\section*{Where does the anomalous velocity of a Bloch electron come from?}

\textbf{Question.} I know the semiclassical equations $\dot{\mathbf r}=\nabla_{\mathbf k}\varepsilon/\hbar$ and $\hbar\dot{\mathbf k}=-e\mathbf E-e\dot{\mathbf r}\times\mathbf B$. How do I derive the additional Berry-curvature velocity and the magnetic correction to the band energy, with all the signs right? I want to apply the result to the surface state of magnetically doped Bi$_2$Te$_3$, which I model as a gapped Dirac cone. How large are the new terms there?

\bigskip
\textbf{Answer.} Both terms follow from the time-dependent variational principle applied to a wave packet. Problems 1 to 4 give the derivation, and Problems 5 to 7 apply it to your surface.

The electron has charge $-e$, with $e>0$. The periodic Hamiltonian $H_0$, at most quadratic in the momentum, has Bloch states $\psi_{n\mathbf q}=e^{i\mathbf q\cdot\mathbf x}u_{n\mathbf q}$ normalised to $\delta_{nn'}\delta(\mathbf q-\mathbf q')$. The periodic parts are eigenvectors of $H(\mathbf q)=e^{-i\mathbf q\cdot\mathbf x}H_0e^{i\mathbf q\cdot\mathbf x}$ with energies $\varepsilon_n$, and their brackets are cell integrals scaled so that $\langle u|u\rangle=1$. The index $n$ of the packet's band is dropped, and $\nabla$ acts on the wave vector. The fields are uniform and static. They enter through the potential energy $e\mathbf E\cdot\mathbf x$ and the substitution $\mathbf p\to\mathbf p+e\mathbf A$, with $\mathbf A(\mathbf x)=\frac12\mathbf B\times\mathbf x$.

There are three premises:
\begin{enumerate}
\item The packet is restricted to one nondegenerate band.
\item It is so narrow in wave vector that smooth functions can be replaced by their values at its centre.
\item Its energy is kept to first order in $\mathbf B$, without Zeeman coupling to the spin.
\end{enumerate}

\subsection*{Problem 1. The centre of the packet}

Find the mean position $\mathbf r$ of the normalised state
\begin{equation}
|W_0\rangle=\int d\mathbf q\;w(\mathbf q,t)\,|\psi_{\mathbf q}\rangle,\qquad w=|w|\,e^{-i\gamma(\mathbf q,t)},
\end{equation}
where $|w|$ has a fixed shape centred on $\mathbf k(t)$.

\textbf{Solution.} Write $\mathbf x\,e^{i\mathbf q\cdot\mathbf x}=-i\nabla e^{i\mathbf q\cdot\mathbf x}$ and integrate by parts. The derivative then acts on both $w$ and $u$:
\begin{equation}\label{eq:x}
\langle\psi_{n'\mathbf q}|\hat{\mathbf x}|W_0\rangle=\delta_{n'n}\,i\nabla w+i\langle u_{n'}|\nabla u\rangle\,w .
\end{equation}
Set $n'=n$, multiply by $w^*$ and integrate. The term $i|w|\nabla|w|$ is a total derivative and drops out, so premise 2 gives
\begin{equation}\label{eq:centre}
\mathbf r=\nabla\gamma(\mathbf k,t)+\mathbf a(\mathbf k),\qquad \mathbf a=i\langle u|\nabla u\rangle .
\end{equation}
The Berry connection $\mathbf a$ is real because $\langle u|u\rangle=1$. The slope of the phase can be chosen freely, so $\mathbf r$ and $\mathbf k$ are independent variational parameters.

\subsection*{Problem 2. The energy in the fields}

Find the mean energy of the trial state
\begin{equation}\label{eq:trial}
|W\rangle=e^{-ie\mathbf A(\mathbf r)\cdot\hat{\mathbf x}/\hbar}\,|W_0\rangle .
\end{equation}

\textbf{Solution.} The phase factor leaves the centre at $\mathbf r$. Moving it through the Hamiltonian turns $\mathbf p+e\mathbf A(\hat{\mathbf x})$ into $\mathbf p+\frac e2\mathbf B\times(\hat{\mathbf x}-\mathbf r)$. With the velocity operator $\hat{\mathbf v}=i[H_0,\hat{\mathbf x}]/\hbar$, expansion to first order in $\mathbf B$ gives
\begin{equation}\label{eq:energy}
\langle W|\hat H|W\rangle=\varepsilon_M+e\mathbf E\cdot\mathbf r,\qquad \varepsilon_M=\varepsilon(\mathbf k)-\mathbf m\cdot\mathbf B,
\end{equation}
where the orbital moment is
\begin{equation}
\mathbf m=-\frac e2\,\mathrm{Re}\,\langle W_0|(\hat{\mathbf x}-\mathbf r)\times\hat{\mathbf v}|W_0\rangle .
\end{equation}

Insert a complete set of Bloch states between the two operators. The packet's own band contributes $\int d\mathbf q\,|w|^2(\nabla\gamma+\mathbf a-\mathbf r)\times\nabla\varepsilon/\hbar$ to the real part, which vanishes by premise 2 and \eqref{eq:centre}. For each other band, \eqref{eq:x} supplies the factor $-i\langle\nabla u|u_{n'}\rangle$. Differentiating $H|u\rangle=\varepsilon|u\rangle$ supplies the velocity matrix element:
\begin{equation}
\hbar\mathbf v_{n'n}=\langle u_{n'}|\nabla H|u\rangle=(\varepsilon-\varepsilon_{n'})\langle u_{n'}|\nabla u\rangle .
\end{equation}
Summing the cross products over $n'$ by completeness yields
\begin{equation}\label{eq:m}
\mathbf m(\mathbf k)=-\frac{ie}{2\hbar}\,\langle\nabla u|\times(H-\varepsilon)|\nabla u\rangle .
\end{equation}

\subsection*{Problem 3. The Lagrangian}

The Schrödinger equation makes the action of $L=\langle W|i\hbar\,\partial_t-\hat H|W\rangle$ stationary. Evaluate $L$ for the trial state \eqref{eq:trial}.

\textbf{Solution.} The time derivative of the phase factor contributes $e\,\mathbf r\cdot\dot{\mathbf A}$, where $\dot{\mathbf A}=d\mathbf A(\mathbf r(t))/dt$. The derivative of $|w|$ contributes nothing, since the norm is constant. The phase of $w$ contributes $\hbar\,\partial_t\gamma$ at $\mathbf q=\mathbf k$. By the chain rule and \eqref{eq:centre},
\begin{equation}
\partial_t\gamma=\frac{d}{dt}\gamma(\mathbf k(t),t)-\dot{\mathbf k}\cdot(\mathbf r-\mathbf a).
\end{equation}
Add these contributions and subtract the energy \eqref{eq:energy}. Discarding the total time derivative of $\hbar\gamma-\hbar\mathbf k\cdot\mathbf r+e\mathbf A\cdot\mathbf r$ leaves
\begin{equation}\label{eq:L}
L=\big[\hbar\mathbf k-e\mathbf A(\mathbf r)\big]\cdot\dot{\mathbf r}+\hbar\,\mathbf a(\mathbf k)\cdot\dot{\mathbf k}-\varepsilon_M(\mathbf k)-e\mathbf E\cdot\mathbf r .
\end{equation}
A change of phase $u\to e^{i\chi(\mathbf k)}u$ shifts $\mathbf a$ by $-\nabla\chi$ and $L$ by the total derivative $-\hbar\dot\chi$. The motion is therefore independent of this choice.

\subsection*{Problem 4. The equations of motion}

Derive the Euler--Lagrange equations of \eqref{eq:L}. Then solve them for the velocities when the motion is confined to the $xy$ plane, with $\mathbf E$ in the plane and $\mathbf B=B\hat{\mathbf z}$.

\textbf{Solution.} With repeated indices summed, variation of $r_i$ and of $k_i$ gives
\begin{align}
\hbar\dot k_i&=-eE_i-e\left(\frac{\partial A_j}{\partial r_i}-\frac{\partial A_i}{\partial r_j}\right)\dot r_j,\\
\dot r_i&=\frac1\hbar\frac{\partial\varepsilon_M}{\partial k_i}-\left(\frac{\partial a_j}{\partial k_i}-\frac{\partial a_i}{\partial k_j}\right)\dot k_j .
\end{align}
The brackets equal $\epsilon_{ijl}B_l$ and $\epsilon_{ijl}\Omega_l$, where the Berry curvature is
\begin{equation}\label{eq:Omega}
\boldsymbol\Omega=\nabla\times\mathbf a=i\langle\nabla u|\times|\nabla u\rangle .
\end{equation}
Under premises 1 to 3 the packet therefore obeys
\begin{equation}\label{eq:eom}
\boxed{\;\dot{\mathbf r}=\frac1\hbar\nabla\varepsilon_M-\dot{\mathbf k}\times\boldsymbol\Omega,\qquad
\hbar\dot{\mathbf k}=-e\mathbf E-e\,\dot{\mathbf r}\times\mathbf B\;}
\end{equation}
The term $-\dot{\mathbf k}\times\boldsymbol\Omega$ is the anomalous velocity. It comes from the offset $\mathbf a(\mathbf k)$ in the position \eqref{eq:centre}.

In the plane, $\boldsymbol\Omega=\Omega\hat{\mathbf z}$ and $\mathbf m=m\hat{\mathbf z}$. Substitute each equation into the other, and use $(\mathbf c\times\hat{\mathbf z})\times\hat{\mathbf z}=-\mathbf c$ for an in-plane vector $\mathbf c$. With $\mathbf v_M=\nabla\varepsilon_M/\hbar$ and $D=1+eB\Omega/\hbar\neq0$,
\begin{equation}\label{eq:plane}
D\,\dot{\mathbf r}=\mathbf v_M+\frac{e\Omega}{\hbar}\,\mathbf E\times\hat{\mathbf z},\qquad
D\,\hbar\dot{\mathbf k}=-e\mathbf E-eB\,\mathbf v_M\times\hat{\mathbf z}.
\end{equation}

\subsection*{Problem 5. Curvature and moment of the gapped cone}

Model one magnetically doped surface by
\begin{equation}\label{eq:H}
H(\mathbf k)=\hbar v\,(k_x\sigma_y-k_y\sigma_x)+\Delta\sigma_z ,
\end{equation}
where the $\sigma_i$ are Pauli matrices, $v>0$, and $\Delta>0$ is the exchange energy due to the dopants. The model keeps these two bands and extends them to all $\mathbf k$. Find $\Omega$ and $m$.

\textbf{Solution.} The energies are $s\xi$, with $s=\pm1$ and $\xi=\sqrt{\hbar^2v^2k^2+\Delta^2}$. Let $\varphi$ be the polar angle of $\mathbf k$, and define $\cos\theta=\Delta/\xi$, $\sin\theta=\hbar vk/\xi$. Eigenvectors that are smooth at $k=0$ are
\begin{equation}
u_+=\begin{pmatrix}\cos\frac\theta2\\ ie^{i\varphi}\sin\frac\theta2\end{pmatrix},\qquad
u_-=\begin{pmatrix}ie^{-i\varphi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.
\end{equation}
They give $\mathbf a_s=-s\sin^2(\theta/2)\,\nabla\varphi$, which is azimuthal. Hence
\begin{equation}\label{eq:cone}
a_{s,\varphi}=-\frac{s}{2k}\left(1-\frac\Delta\xi\right),\qquad
\Omega_s=\frac1k\frac{d(k\,a_{s,\varphi})}{dk}=-s\,\frac{\hbar^2v^2\Delta}{2\xi^3}.
\end{equation}
For two bands, $H-s\xi=-2s\xi\,(1-|u_s\rangle\langle u_s|)$. In \eqref{eq:m} the projector $|u_s\rangle\langle u_s|$ contributes a multiple of $\mathbf a\times\mathbf a=0$, and the remainder is proportional to \eqref{eq:Omega}:
\begin{equation}\label{eq:mcone}
m=\frac{e\,s\xi}{\hbar}\,\Omega_s=-\frac{e\hbar v^2\Delta}{2\xi^2}.
\end{equation}
The two bands have opposite curvatures and equal moments.

\subsection*{Problem 6. A check against Landau levels}

For $\mathbf E=0$ and $B>0$, find the orbital frequency in the upper band and compare it with the quantum spectrum of \eqref{eq:H}.

\textbf{Solution.} Define $\eta=-eB\Omega_+/\hbar=e\hbar Bv^2\Delta/(2\xi^3)$ and take $\eta\ll1$. Equations \eqref{eq:cone} and \eqref{eq:mcone} give
\begin{equation}
\varepsilon_M=\xi(1+\eta),\qquad D=1-\eta,\qquad v_M=\frac{\hbar v^2k}{\xi}(1-2\eta),
\end{equation}
with $\mathbf v_M$ radial. By \eqref{eq:plane}, $\mathbf k$ moves on a circle at the angular frequency
\begin{equation}\label{eq:omega}
\omega=\frac{eBv_M}{\hbar kD}=\frac{eBv^2}{\xi}\,\frac{1-2\eta}{1-\eta}
=\frac{eBv^2}{\varepsilon_M}\left[1-\frac{2\eta^2}{1-\eta}\right].
\end{equation}

In the quantum problem, $\hbar\mathbf k$ becomes $\boldsymbol\pi=\mathbf p+e\mathbf A$, with $[\pi_x,\pi_y]=-i\hbar eB$. The operator $b=(\pi_x-i\pi_y)/\sqrt{2\hbar eB}$ satisfies $[b,b^\dagger]=1$, and
\begin{equation}
H^2=\Delta^2+2\hbar eBv^2\begin{pmatrix}bb^\dagger&0\\0&b^\dagger b\end{pmatrix}.
\end{equation}
The positive levels are $\varepsilon_N=\sqrt{\Delta^2+2N\hbar eBv^2}$ with $N=1,2,\dots$ Treating $N$ as continuous, their spacing is $d\varepsilon_N/dN=\hbar eBv^2/\varepsilon_N$. At $\varepsilon_M=\varepsilon_N$ this equals $\hbar\omega$ through first order in $\eta$. Without the anomalous velocity, $D$ would be 1 and the square bracket in \eqref{eq:omega} would be $1-\eta-2\eta^2$, which disagrees at first order.

\subsection*{Problem 7. Numbers for the Bi$_2$Te$_3$ surface model}

Assume $v=400$ km/s, $\Delta=20$ meV and a Fermi energy $\varepsilon_F=50$ meV. With this choice the band separation at the Fermi wave number, $2\varepsilon_F=0.10$ eV, is smaller than the compiled bulk gap of Bi$_2$Te$_3$, 0.17 eV (Park 2016). The results rest on the assumed parameters and belong to the model. Leaving out scattering, find:
\begin{enumerate}
\item[(a)] the curvature and moment at the Fermi wave number $k_F$, and their effect on the orbit with $k=k_F$ at $B=0.5$ T and $\mathbf E=0$;
\item[(b)] the anomalous velocity at $k_F$ for $B=0$ and $E=100$ V/cm along $x$, and the sideways shift of a single upper-band packet accelerated from $k=0$ to $k_F$;
\item[(c)] the Hall conductivity carried by the anomalous velocity at $B=0$ and zero temperature.
\end{enumerate}

\textbf{Solution.} (a) Setting $\xi=\varepsilon_F$ gives $k_F=0.174\ \mathrm{nm^{-1}}$. Equations \eqref{eq:cone} and \eqref{eq:mcone} then yield
\begin{equation}
\Omega_+=-5.55\ \mathrm{nm^2},\qquad m=-7.28\,\mu_B ,
\end{equation}
where $\mu_B$ is the Bohr magneton. The magnetic field raises the packet's energy by $-mB=0.211$ meV, and $\eta=0.421\,\%$. Equation \eqref{eq:omega} gives $\hbar\omega=1.049$ meV, compared with $1.053$ meV when both $m$ and $\Omega$ are omitted.

(b) Here $\hbar\dot k_x=-eE$ and $k_y$ is constant. For $k_y=0$ the group velocity lies along $x$, so the transverse motion is entirely anomalous:
\begin{equation}
\dot y=\Omega_+\dot k_x=-\frac{eE\,\Omega_+}{\hbar}.
\end{equation}
At $k_F$ this is $84.3$ m/s, while the group speed is $\hbar v^2k_F/\varepsilon_F=367$ km/s. Integration along the path gives a shift independent of the field strength:
\begin{equation}
\delta y=\int_0^{-k_F}\Omega_+\,dk_x=\frac{\hbar^2v^2k_F}{2\Delta\,\varepsilon_F}=6.03\ \mathrm{nm}.
\end{equation}

(c) Sum $-e\dot{\mathbf r}$ from \eqref{eq:plane} over the states with their equilibrium occupations $f_s$. The group velocities cancel by isotropy. With the convention $j_x=\sigma_{xy}E_y$, the remainder is
\begin{equation}
\sigma_{xy}=-\frac{e^2}{\hbar}\sum_s\int\frac{d^2k}{(2\pi)^2}\,f_s\,\Omega_s .
\end{equation}
By Stokes' theorem and \eqref{eq:cone}, the flux of $\Omega_s$ through a disc of radius $k$ is $-s\pi(1-\Delta/\xi)$. The filled lower band contributes $\pi$. For $\varepsilon_F>\Delta$ the upper band adds $-\pi(1-\Delta/\varepsilon_F)$. With $h=2\pi\hbar$,
\begin{equation}
\sigma_{xy}=-\frac{e^2}{2h}\times
\begin{cases}1,&|\varepsilon_F|<\Delta,\\ \Delta/\varepsilon_F,&\varepsilon_F>\Delta.\end{cases}
\end{equation}
At the assumed Fermi energy the model surface has $\sigma_{xy}=-0.200\,e^2/h$. When the Fermi energy is lowered into the exchange gap, the anomalous velocity of the filled band gives $\sigma_{xy}=-e^2/(2h)$, independent of $v$ and of the size of $\Delta$.

A kink at $\varepsilon_F=\Delta$ ends this plateau in each curve of $\sigma_{xy}$ against the Fermi energy, drawn at $B=0$ and zero temperature for the assumed $\Delta=20$ meV and for half and twice that value. Beyond the kink, the opposite curvature of the occupied upper-band states cancels a growing part of the filled band's contribution, and $|\sigma_{xy}|$ falls as $1/\varepsilon_F$. At the marked $\varepsilon_F=50$ meV all three curves have left the plateau, and the conductivity is proportional to $\Delta$.

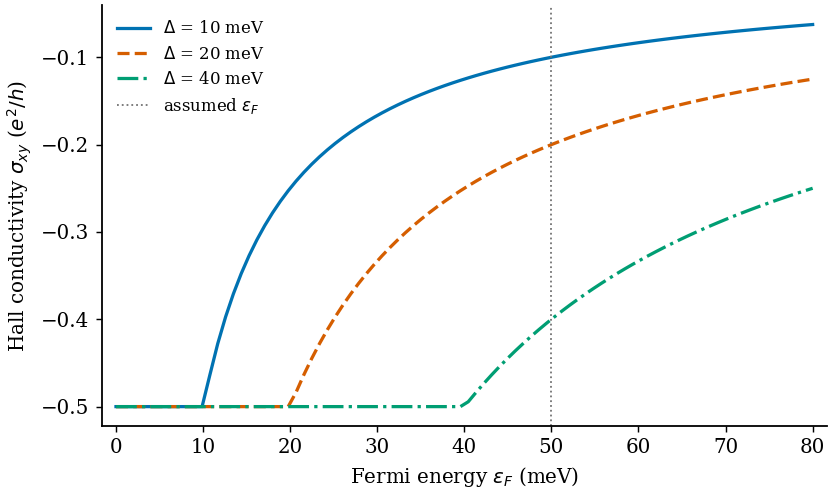

